## Escape probability of randomly oriented dislocations from a trench

**Student:** An inclined dislocation moves sideways as it rises, so a deep enough trench should stop it at a wall. Why do we need a probability instead of one critical depth?

**Lecturer:** Because the height at which a line meets a wall depends on where it starts and which way it leans. We shall average over both, using four premises.

1. **Trench.** The floor is the plane $z=0$, the vertical walls stand at $x=0$ and $x=w$, and the opening is at $z=h$. The trench is unbounded along its axis $y$, and crystal fills it up to the opening.
2. **Lines.** Each dislocation starts on the floor and is straight. It does not bend or react with other lines, and it ends where it first meets a wall.
3. **Elevation.** All lines make the same angle $q$ with the floor, with $0<q\le\pi/2$. A vertical line has $q=\pi/2$.
4. **Statistics.** The starting points are distributed uniformly over the floor, with mean number $\rho_0$ per unit area. The azimuth $\varphi$, measured in the floor plane from the $x$ axis, is uniform on $[0,2\pi)$ and independent of the starting point.

A line *escapes* if it reaches $z=h$ without meeting a wall. We want the probability $P$ of that event.

### One line

**Student:** That leaves a width, a height, an angle and the random variables. How do they combine?

**Lecturer:** Follow one line from its starting point $(x_0,y_0,0)$. Its unit tangent is $(\cos q\cos\varphi,\ \cos q\sin\varphi,\ \sin q)$. To reach the height $z$ it needs the path length $z/\sin q$, so its horizontal coordinates there are

$$x(z)=x_0+z\cot q\cos\varphi,\qquad y(z)=y_0+z\cot q\sin\varphi .$$

No wall limits $y$, so the line escapes if $0<x(z)<w$ for every $z$ from $0$ to $h$.

**Student:** That is a condition at every height. If you test the position at the top alone, couldn't you count a line that has already crossed a wall?

**Lecturer:** No, because $x(z)$ is linear in $z$. Every intermediate value lies between $x(0)$ and $x(h)$, so if both ends lie between the walls, the whole segment does. Conversely, if $x(h)$ lies outside, the line has met a wall on the way. Now measure lengths in units of the width and define

$$\xi=\frac{x_0}{w},\qquad s=\frac{h\cot q}{w}. \tag{1}$$

The variable $\xi$ is uniform on $(0,1)$. The number $s$ is the length of the horizontal projection of a line that rises through the height $h$, divided by $w$. The escape condition becomes

$$0<\xi+s\cos\varphi<1 . \tag{2}$$

The distributions of $\xi$ and $\varphi$ contain no parameter, so $P$ depends on $w$, $h$ and $q$ through $s$ alone.

### Averaging over the starting point

**Lecturer:** Fix the azimuth and write $d=s\cos\varphi$ for the scaled displacement across the trench. By independence, $\xi$ is still uniform. If $0\le d<1$, condition (2) admits $0<\xi<1-d$, an interval of length $1-d$. If $-1<d<0$, it admits $|d|<\xi<1$, an interval of length $1-|d|$. If $|d|\ge1$, it admits no starting point on the floor. The escape probability at fixed azimuth is therefore

$$p(\varphi)=\max\bigl(0,\ 1-s\,|\cos\varphi|\bigr). \tag{3}$$

**Student:** There are two walls. Shouldn't the loss be $2s|\cos\varphi|$?

**Lecturer:** A line with a given azimuth approaches one wall and recedes from the other. Its losses come from one strip of the floor, of scaled width $|d|$ when $|d|<1$, next to the wall it approaches. The absolute value in (3) already covers both directions of lean, and a factor of 2 would count each loss twice.

### Averaging over the azimuth

**Student:** Then I can finish at once. The mean of $|\cos\varphi|$ is $2/\pi$, so $P=1-2s/\pi$.

**Lecturer:** Your expression is negative for $s>\pi/2$, so it cannot be the probability for every $s$. You have averaged $1-s|\cos\varphi|$, which agrees with (3) as long as it is nonnegative. For $s>1$ it is negative over a range of azimuths, and those azimuths must contribute zero.

To keep track of them, let $\psi$ be the acute angle between the horizontal projection of the line and the trench axis. Then $|\cos\varphi|=\sin\psi$. Each of the four quadrants of $\varphi$ maps with unit slope, up to sign, onto $0\le\psi\le\pi/2$, so $\psi$ is uniform with density $4/(2\pi)=2/\pi$. Hence

$$P(s)=\frac{1}{2\pi}\int_0^{2\pi}p(\varphi)\,d\varphi=\frac{2}{\pi}\int_0^{\pi/2}\max\bigl(0,\ 1-s\sin\psi\bigr)\,d\psi . \tag{4}$$

For $s\le1$ we have $s\sin\psi\le1$ throughout, and

$$P=\frac{2}{\pi}\Bigl[\psi+s\cos\psi\Bigr]_0^{\pi/2}=\frac{2}{\pi}\Bigl(\frac{\pi}{2}-s\Bigr)=1-\frac{2s}{\pi}.$$

Your answer holds in this range.

**Student:** And for $s\ge1$ I should stop the integral where the integrand reaches zero?

**Lecturer:** Yes, at the angle $\psi_0$ defined by

$$\sin\psi_0=\frac1s,\qquad \cos\psi_0=\frac{\sqrt{s^2-1}}{s}.$$

The root is positive because $\psi_0$ lies in the first quadrant. A line with $\psi>\psi_0$ would move sideways by more than the full width, so it is trapped wherever it starts. The remaining integral is

$$P=\frac{2}{\pi}\Bigl[\psi+s\cos\psi\Bigr]_0^{\psi_0}=\frac{2}{\pi}\bigl(\psi_0+s\cos\psi_0-s\bigr).$$

Inserting $\psi_0$ and collecting both ranges gives the result under our four premises:

$$P(s)=\begin{cases}1-\dfrac{2s}{\pi}, & 0\le s\le1,\\[2ex] \dfrac{2}{\pi}\Bigl(\arcsin\dfrac1s-s+\sqrt{s^2-1}\Bigr), & s\ge1 .\end{cases} \tag{5}$$

**Student:** The square root has an infinite slope at $s=1$. Doesn't that put a kink in the curve?

**Lecturer:** First compare the values. At $s=1$ the second branch is $(2/\pi)(\pi/2-1)=1-2/\pi$, the same as the first. Next differentiate the second branch for $s>1$:

$$\frac{dP}{ds}=\frac{2}{\pi}\left(-\frac{1}{s\sqrt{s^2-1}}-1+\frac{s}{\sqrt{s^2-1}}\right)=-\frac{2}{\pi}\left(1-\sqrt{1-\frac{1}{s^2}}\right). \tag{6}$$

The divergent terms from the arcsine and the square root combine into $\sqrt{s^2-1}/s$, which vanishes at $s=1$. The slope there tends to $-2/\pi$, the slope of the first branch, so there is no kink. Both slopes are negative, so $P$ decreases strictly from $P(0)=1$.

### The averages in the opposite order

**Student:** I still distrust the cut at $\psi_0$. If I fix the starting point and average over azimuth first, that angle never appears. Do I get the same function?

**Lecturer:** Take $s>0$. At fixed $\xi$, condition (2) reads

$$-\frac{\xi}{s}<\cos\varphi<\frac{1-\xi}{s}.$$

Since $\cos(2\pi-\varphi)=\cos\varphi$, it suffices to take $\varphi$ uniform on $[0,\pi]$. Put $\chi=\pi/2-\varphi$. Then $\chi$ is uniform on an interval of length $\pi$ centred on zero, and $\cos\varphi=\sin\chi$ increases monotonically from $-1$ to $1$ across it. Taking the arcsine of each bound, and capping a bound whose magnitude exceeds 1, gives the escape probability at fixed starting point:

$$g(\xi)=\frac1\pi\left[\arcsin\min\Bigl(1,\frac{\xi}{s}\Bigr)+\arcsin\min\Bigl(1,\frac{1-\xi}{s}\Bigr)\right]. \tag{7}$$

The substitution $\xi\to1-\xi$ turns one term into the other, so their integrals over the floor are equal:

$$P=\int_0^1 g(\xi)\,d\xi=\frac{2}{\pi}\int_0^1\arcsin\min\Bigl(1,\frac{\xi}{s}\Bigr)\,d\xi .$$

Integration by parts supplies the antiderivative

$$\int\arcsin\frac{\xi}{s}\,d\xi=\xi\arcsin\frac{\xi}{s}+\sqrt{s^2-\xi^2}.$$

**Student:** For $s\ge1$ the cap is inactive, and the limits $0$ and $1$ give $\arcsin(1/s)+\sqrt{s^2-1}-s$. For $s\le1$ the stretch from $0$ to $s$ gives $s(\pi/2-1)$ and the rest gives $(1-s)\pi/2$, with sum $\pi/2-s$. Multiplying by $2/\pi$ returns both branches of (5).

**Lecturer:** Equation (7) also locates the losses. If $s<1/2$, both terms are capped for $s<\xi<1-s$, and $g=1$ there. The floor then has a central strip of width

$$w_c=w(1-2s)=w-2h\cot q \tag{8}$$

from which lines escape whatever their azimuth.

### Deep trenches

**Student:** For large $s$ the arcsine is close to $1/s$, while $-s$ and $\sqrt{s^2-1}$ cancel. So I expect $P\to2/(\pi s)$.

**Lecturer:** Their difference is of the same order as the term you kept:

$$s-\sqrt{s^2-1}=\frac{1}{s+\sqrt{s^2-1}}\sim\frac{1}{2s}.$$

It removes half of your answer. We can avoid the subtraction by substituting $t=s\sin\psi$ in (4), for $s>1$. Then $d\psi=dt/\sqrt{s^2-t^2}$, the range $0\le\psi\le\psi_0$ becomes $0\le t\le1$, and

$$P=\frac{2}{\pi s}\int_0^1\frac{1-t}{\sqrt{1-t^2/s^2}}\,dt . \tag{9}$$

For $0<t<1$ the factor $(1-t^2/s^2)^{-1/2}$ lies between $1$ and $s/\sqrt{s^2-1}$. The integral of $1-t$ is $1/2$, so

$$\frac{1}{\pi s}<P(s)<\frac{1}{\pi\sqrt{s^2-1}}\qquad(s>1). \tag{10}$$

The ratio of the two bounds tends to 1, which proves that $P\sim1/(\pi s)$ as $s\to\infty$.

**Student:** How fast is that limit approached?

**Lecturer:** Expand the factor in (9) with the binomial series,

$$\Bigl(1-\frac{t^2}{s^2}\Bigr)^{-1/2}=1+\frac{t^2}{2s^2}+\frac{3t^4}{8s^4}+\dots$$

For $s>1$ it converges uniformly on $0\le t\le1$, so we may integrate term by term. With $\int_0^1(1-t)\,t^n\,dt=1/[(n+1)(n+2)]$ we obtain

$$P=\frac{1}{\pi s}\left(1+\frac{1}{12s^2}+\frac{1}{40s^4}+\dots\right). \tag{11}$$

**Student:** The lower bound in (10) is positive at every finite depth, so my critical depth does not exist. Which lines get through?

**Lecturer:** Those whose projections lie within the angle $\psi_0$ of the trench axis. They make up the fraction $2\psi_0/\pi$ of all lines, which behaves as $2/(\pi s)$ for large $s$. Across this window the escape probability $1-s\sin\psi$ falls from 1 to 0. The fall becomes linear in $\psi$ as the window narrows, so its mean tends to $1/2$. The product is $1/(\pi s)$. Your earlier estimate counted the whole window and omitted the lines that are trapped within it.

The average over azimuths gave us the function $P(s)$ in (5), which is plotted here with your straight line $1-2s/\pi$, cut off at zero, and the tail $1/(\pi s)$, capped at 1. The straight line is exact up to $s=1$ and reaches zero at $s=\pi/2$, whereas the full result leaves it without a kink and stays positive. For $s>1$ the full result approaches the tail from above, and at $s=2$ it is only 2.3 % higher.

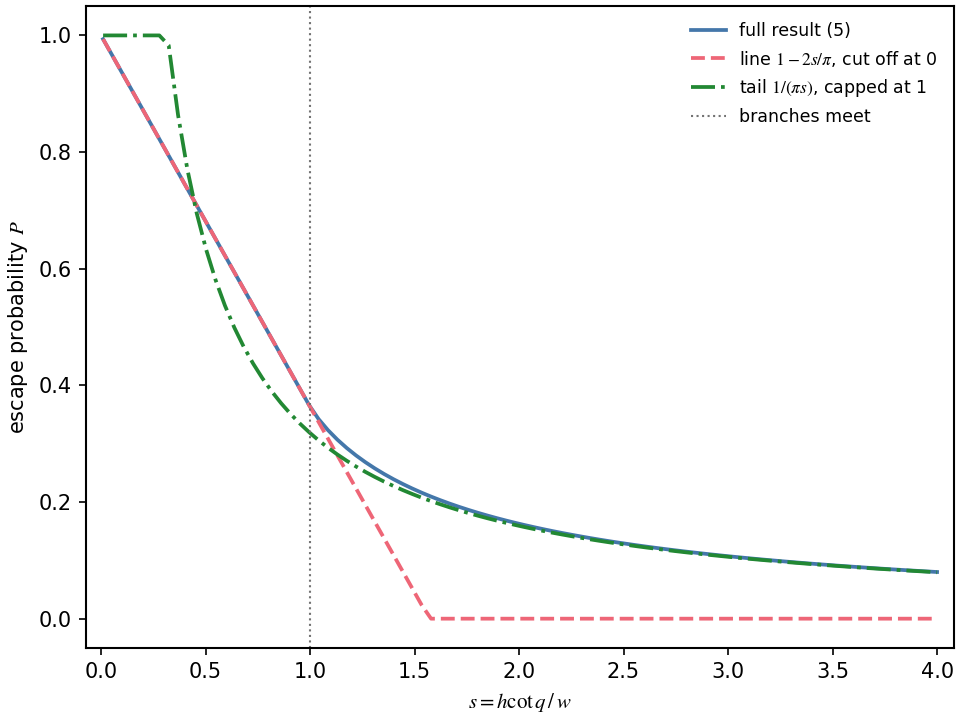

**Student:** Then the tail rests on having azimuths arbitrarily close to the axis. What if I replace the uniform distribution by six equally likely azimuths, $\varphi_0+k\pi/3$ with $k=0,\dots,5$?

**Lecturer:** Equation (3) still holds, since it was derived at fixed azimuth, and the integral (4) becomes a mean of six terms. For $\varphi_0=0$, the factor $|\cos\varphi|$ is $1$ for two directions and $1/2$ for four, so every line is trapped once $s\ge2$. For $\varphi_0=\pi/6$, it is $\sqrt3/2$ for four directions and $0$ for two, so the escape fraction stays at $1/3$ for all $s\ge2/\sqrt3$. Your first set has a critical depth and your second has a plateau. Equation (5) belongs to the uniform azimuth of premise 4.

### Density and required height

**Student:** Escaping lines also travel along the trench. Can I still multiply the starting density by $P$?

**Lecturer:** Yes, if density means the mean number of crossings per unit area of a horizontal plane. Per unit length of trench, $\rho_0w$ lines start on the floor, and on average the fraction $P$ of them escape. For each azimuth, the displacement along $y$ translates a distribution that is uniform in $y$, which leaves the number per unit length unchanged. The opening has the same width as the floor, so the density averaged over the opening is

$$\rho=\rho_0\,P(s). \tag{12}$$

**Student:** And if I prescribe the escape fraction and ask for the height?

**Lecturer:** The function $P$ is continuous and decreases strictly from 1 towards 0. Each target $P_*$ between 0 and 1 therefore determines one value $s_*$, and (1) gives

$$h_*=s_*\,w\tan q\qquad(q<\pi/2). \tag{13}$$

For $P_*\ge1-2/\pi$ the first branch yields $s_*=\pi(1-P_*)/2$. For smaller targets we solve the second branch of (5) numerically. Rearranging the two inequalities in (10) brackets the root:

$$\frac{1}{\pi P_*}<s_*<\sqrt{1+\frac{1}{\pi^2P_*^2}} . \tag{14}$$

At a fixed target the required height is proportional to the width and to $\tan q$, so it grows without bound as the lines approach the vertical. Vertical lines have $s=0$ and escape from a trench of any height.

### Numerical illustration: steep lines in GaN

**Lecturer:** Take GaN filling a trench of width 300 nm and height 600 nm. We model its threading dislocations by the four premises, with an assumed elevation of 80° and an assumed starting density of 1.0 × 10⁹ cm⁻². The numbers that follow belong to this model.

A line rising to the opening has a horizontal projection of length $h\cot q$ = 106 nm, so $s$ = 0.353. The first branch of (5) applies and gives $P$ = 0.775. By (12), the density at the opening is 7.75 × 10⁸ cm⁻².

**Student:** The trench is deeper than it is wide, and still more than three quarters of the lines escape?

**Lecturer:** Yes, because $s$ is the aspect ratio $h/w$ multiplied by $\cot q$, which here is 0.176. By (8), lines from a central strip of width 88.4 nm cannot reach either wall. The trench would have to be $w\tan q$ = 1701 nm high to reach $s=1$, and the escape fraction would then still be 0.363.

**Student:** Suppose I want an escape fraction of 0.1 at the same width. Extending the straight line $1-2s/\pi$ gives $s$ = 1.41 and a height of 2405 nm.

**Lecturer:** That value of $s$ exceeds 1, so the second branch applies, and it gives an escape fraction of 0.236 at your height. For your target, (14) places $s_*$ between 3.18 and 3.34, and solving (5) gives $s_*$ = 3.21. The tail formula $P\approx1/(\pi s)$ corresponds to the lower bound and underestimates the height by 0.83 %. By (13), the model trench needs a height of 5461 nm, an aspect ratio of 18.2, to bring the escape fraction down to 0.1.